A weak, steady laser field mixes one occupied and one empty level, taken from a small-basis LDA model of water, with the electronic response kernel $K$ set to zero. Crank–Nicolson propagates the orbitals in the parallel transport gauge (PT-CN) or the ordinary Schrödinger gauge (S-CN). The contours give the rms error of the mixing amplitude over a period, relative to its rms size.

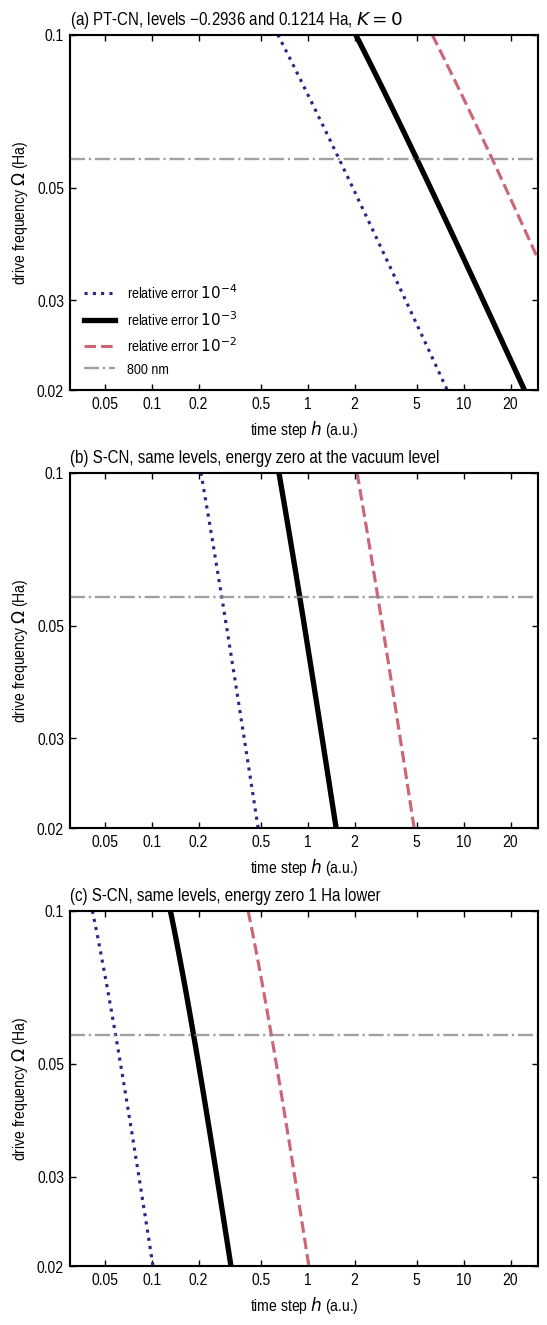

**Exercise.** At 800 nm, choose the step that gives PT-CN an error of $10^{-3}$. Estimate the error of S-CN at this same step, with the energy zero at the vacuum level.

**Solution.** In (a), the solid black line meets the grey line at $h\approx5$ a.u. At that step, the grey line in (b) is already to the right of every contour, so we need a scaling law. Along it, neighbouring contours are a factor of about $3.2\approx\sqrt{10}$ apart in $h$: the error grows as $h^2$. Continuing from the dashed crossing at $h\approx2.8$ a.u.,

$$10^{-2}\left(\frac{5}{2.8}\right)^2\approx3\times10^{-2}.$$

S-CN is about 30 times less accurate here because its error contains the product of the two orbital energies, measured from the chosen zero. Panel (c) exposes this: the gap is unchanged, yet every contour moves.